# How much dissolved aluminium does liquid Sn-Ag-Cu need to feed its own alumina film?

## Question

I have a still pool of liquid Sn-Ag-Cu solder at 250 °C, 5 mm deep, with a trace of aluminium dissolved in it. The aluminium mole fraction is 5 × 10⁻⁵. The free surface is exposed to oxygen, and I take the film on it to be pure Al$_2$O$_3$, thickening as $X^2=2k_pt$. I want to follow it for 60 s.

The film takes its aluminium from the melt just below it, so that layer is depleted. What is the smallest bulk fraction at which diffusion can keep up? If I fix the aluminium fraction at the surface I get an answer, but why should that fraction stay fixed while the film is growing?

## Answer

Diffusion can feed the film only if the bulk mole fraction $N_b$ of aluminium satisfies

$$
N_b>N_{\min}=\frac{V_m}{V_{ox}}\sqrt{\frac{\pi k_p}{2D}} .
$$

This is Wagner's supply criterion. The first derivation below fixes the surface fraction, as you did. The second does not assume that it is constant, but proves it.

### Conventions and the film's demand

Let $x$ be the depth below the melt surface, $N(x,t)$ the mole fraction of aluminium, and $D$ its diffusion coefficient in the melt. The melt has molar volume $V_m$, so the aluminium concentration is $N/V_m$. The volume of oxide **per mole of aluminium** is $V_{ox}$. One mole of Al$_2$O$_3$ holds two moles of aluminium, so $V_{ox}$ is half the molar volume of Al$_2$O$_3$.

A film of thickness $X$ contains $X/V_{ox}$ moles of aluminium per unit area. Let $j$ be the molar flux of aluminium out of the melt and into the film, counted positive. All of it stays in the film, so

$$
j(t)=\frac{1}{V_{ox}}\frac{dX}{dt}.
$$

From $X=\sqrt{2k_pt}$ it follows that $dX/dt=\sqrt{k_p/(2t)}$, and the demand is

$$
j(t)=\frac{1}{V_{ox}}\sqrt{\frac{k_p}{2t}} .
$$

The melt is at rest and starts with $N=N_b$ everywhere. Aluminium moves by diffusion with constant $D$:

$$
\frac{\partial N}{\partial t}=D\frac{\partial^2N}{\partial x^2},\qquad
j(t)=\frac{D}{V_m}\left.\frac{\partial N}{\partial x}\right|_{x=0}.
$$

The melt is treated as infinitely deep and its surface as fixed at $x=0$. Both premises are checked below.

### Derivation 1: fix the surface fraction and match the fluxes

Let $N(0,t)=N_s$ be constant. Neither the initial state nor the boundary conditions contain a length, so try a profile that depends on one variable:

$$
N(x,t)=f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .
$$

The two sides of the diffusion equation become

$$
\frac{\partial N}{\partial t}=-\frac{\eta}{2t}f'(\eta),\qquad
D\frac{\partial^2N}{\partial x^2}=\frac{1}{4t}f''(\eta).
$$

Hence $f''=-2\eta f'$, which gives $f'=Ae^{-\eta^2}$. Integrating from the surface,

$$
f(\eta)=N_s+\frac{A\sqrt\pi}{2}\,\mathrm{erf}(\eta).
$$

Deep in the melt $f\to N_b$ and $\mathrm{erf}\to1$, so $A=2(N_b-N_s)/\sqrt\pi$ and

$$
N(x,t)=N_s+(N_b-N_s)\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right).
$$

The gradient at the surface is $A/(2\sqrt{Dt})=(N_b-N_s)/\sqrt{\pi Dt}$. The melt therefore supplies

$$
j(t)=\frac{N_b-N_s}{V_m}\sqrt{\frac{D}{\pi t}} .
$$

Supply and demand both vary as $t^{-1/2}$, so they can match at all times. Equating them gives

$$
\frac{N_b-N_s}{V_m}\sqrt{\frac{D}{\pi t}}
=\frac{1}{V_{ox}}\sqrt{\frac{k_p}{2t}}
\quad\Longrightarrow\quad
N_b-N_s=\frac{V_m}{V_{ox}}\sqrt{\frac{\pi k_p}{2D}}=N_{\min}.
$$

Take as a premise that the melt touching the growing film keeps some aluminium, $N_s>0$. Then $N_b>N_{\min}$. The borderline $N_b=N_{\min}$ corresponds to a surface fraction of zero.

### Derivation 2: impose the demand and add up the depletion

Now leave the surface fraction free. Prescribe the flux $j(t)$ and compute the depletion $u=N_b-N$ that it causes.

Consider first a unit pulse of depletion placed on the plane $x=0$ in an unbounded medium. After a time $\tau$ it has spread to

$$
\frac{1}{\sqrt{4\pi D\tau}}\,e^{-x^2/(4D\tau)} .
$$

This profile is even in $x$, so its gradient vanishes at $x=0$ and nothing crosses that plane. Half of the pulse lies on each side. For a melt occupying $x>0$ alone, the response to a unit pulse at the surface is therefore twice as large:

$$
G(x,\tau)=\frac{1}{\sqrt{\pi D\tau}}\,e^{-x^2/(4D\tau)},\qquad
\int_0^\infty G\,dx=1 .
$$

Between $t'$ and $t'+dt'$ the film removes $j(t')\,dt'$ moles per unit area. In terms of mole fraction, that is a depletion pulse of strength $V_m\,j(t')\,dt'$. The diffusion equation is linear, so the pulses add:

$$
u(x,t)=V_m\int_0^t j(t')\,G(x,t-t')\,dt' .
$$

At the surface this becomes

$$
N_b-N(0,t)=\frac{V_m}{\sqrt{\pi D}}\int_0^t\frac{j(t')}{\sqrt{t-t'}}\,dt' .
$$

Insert the demand:

$$
N_b-N(0,t)=\frac{V_m}{V_{ox}}\sqrt{\frac{k_p}{2\pi D}}
\int_0^t\frac{dt'}{\sqrt{t'(t-t')}} .
$$

Substitute $t'=t\sin^2\theta$. Then $dt'=2t\sin\theta\cos\theta\,d\theta$ and $\sqrt{t'(t-t')}=t\sin\theta\cos\theta$, so the integral is

$$
\int_0^{\pi/2}2\,d\theta=\pi .
$$

The time has dropped out:

$$
N(0,t)=N_b-\frac{V_m}{V_{ox}}\sqrt{\frac{\pi k_p}{2D}}=N_b-N_{\min}.
$$

This answers your second question. Under parabolic growth the surface fraction drops to $N_b-N_{\min}$ at the start and stays there. The condition $N(0,t)>0$ again gives $N_b>N_{\min}$. If $N_b<N_{\min}$, the prescribed growth would require a negative mole fraction at every $t>0$, so waiting does not help.

The constancy belongs to the parabolic law. For linear growth, $X=k_lt$, the same surface integral gives

$$
N_b-N(0,t)=\frac{2V_mk_l}{V_{ox}}\sqrt{\frac{t}{\pi D}} ,
$$

and the surface runs out of aluminium at

$$
t^*=\frac{\pi D}{4}\left(\frac{N_bV_{ox}}{V_mk_l}\right)^2 .
$$

### Does the receding surface matter?

Let aluminium and solvent have the same partial molar volume $V_m$. Each mole of aluminium that leaves then shrinks the melt by $V_m$, and the surface recedes by

$$
s(t)=\frac{V_m}{V_{ox}}X(t)=2\beta\sqrt{Dt},\qquad
\beta=\frac{V_m}{V_{ox}}\sqrt{\frac{k_p}{2D}}=\frac{N_{\min}}{\sqrt\pi}.
$$

Measure $x$ from the original surface position, in the frame of the deep melt. With equal partial molar volumes there is no bulk flow in this frame, and the same diffusion equation holds for $x>s(t)$. At the threshold the fraction vanishes at $\eta=\beta$, so

$$
N=N_b\left[1-\frac{\mathrm{erfc}(\eta)}{\mathrm{erfc}(\beta)}\right].
$$

The moving surface sweeps up no aluminium, because $N=0$ there. The diffusive flux must meet the whole demand:

$$
\frac{N_b}{V_m}\sqrt{\frac{D}{\pi t}}\,
\frac{e^{-\beta^2}}{\mathrm{erfc}(\beta)}
=\frac{1}{V_{ox}}\sqrt{\frac{k_p}{2t}} .
$$

The threshold with recession is thus

$$
N_b=N_{\min}\,e^{\beta^2}\mathrm{erfc}(\beta)
=N_{\min}\left(1-\frac{2N_{\min}}{\pi}+\dots\right).
$$

"Slow recession" therefore means $\beta\ll1$, which is the same as $N_{\min}\ll1$.

### Numbers for your pool

The following parameters are assumed for a model melt at 250 °C. The results belong to that model.

| Assumed parameter | Value |
|---|---|
| $D$ | 2 × 10⁻⁹ m²/s |
| $k_p$ | 10⁻¹⁹ m²/s |
| $V_m$ | 17 cm³/mol |
| $V_{ox}$, per mole of Al | 13 cm³/mol |

They give:

- **Threshold:** $N_{\min}$ = 1.16 × 10⁻⁵. Your bulk fraction of 5 × 10⁻⁵ exceeds it, so diffusion can feed the film.
- **Surface fraction:** $N_b-N_{\min}$ = 3.84 × 10⁻⁵.
- **Film thickness after 60 s:** 3.46 nm.
- **Depth:** the diffusion length $2\sqrt{Dt}$ reaches 0.693 mm. At 5 mm, the depletion in the infinitely deep solution is 1.9 × 10⁻²⁴ of its surface value.
- **Recession:** the fixed-surface formula overstates the threshold by a relative amount of 7.4 × 10⁻⁶.

Solving $N_b=N_{\min}$ for the growth constant gives the fastest parabolic growth your melt can feed:

$$
k_{p,\max}=\frac{2D}{\pi}\left(\frac{N_bV_{ox}}{V_m}\right)^2 .
$$

For the model melt this is 1.86 × 10⁻¹⁸ m²/s.

All three profiles start from the same surface fraction, $N_b-N_{\min}$, while the depleted layer beneath the surface deepens with time. They show $N(x,t)$ against depth at three times up to 60 s, with $N_b$ = 5 × 10⁻⁵ and the assumed parameters of the table held fixed.

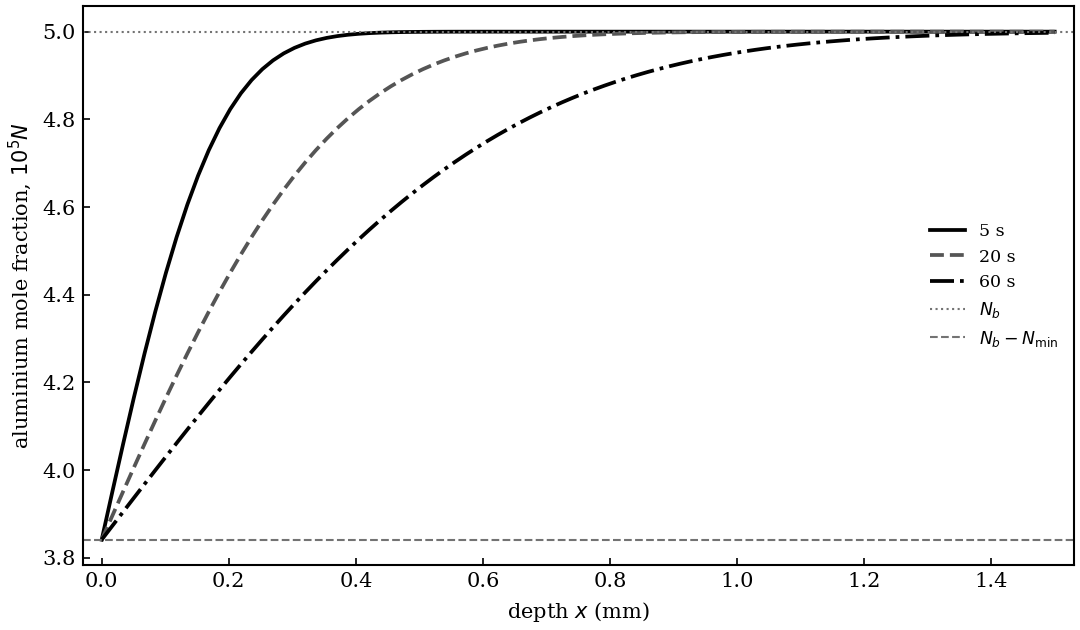

### What each route assumes

**Both routes** assume:

- a flat film that is pure Al$_2$O$_3$ and parabolic from $t=0$, with $k_p$ independent of the aluminium fraction beneath it;
- no aluminium consumed inside the melt, for instance by dissolved oxygen;
- a uniform initial melt without convection, with constant $D$ and $V_m$;
- a melt much deeper than $2\sqrt{Dt}$, and $N_{\min}\ll1$ so that recession can be dropped;
- a positive aluminium fraction where the melt touches the film.

**Derivation 1** also assumes a constant surface fraction. The matching $t^{-1/2}$ laws then show that this assumption is consistent with parabolic growth.

**Derivation 2** takes the flux from the growth law and uses the linearity of diffusion to add the pulses. It needs no assumption about how the surface fraction varies in time: its constancy is a result.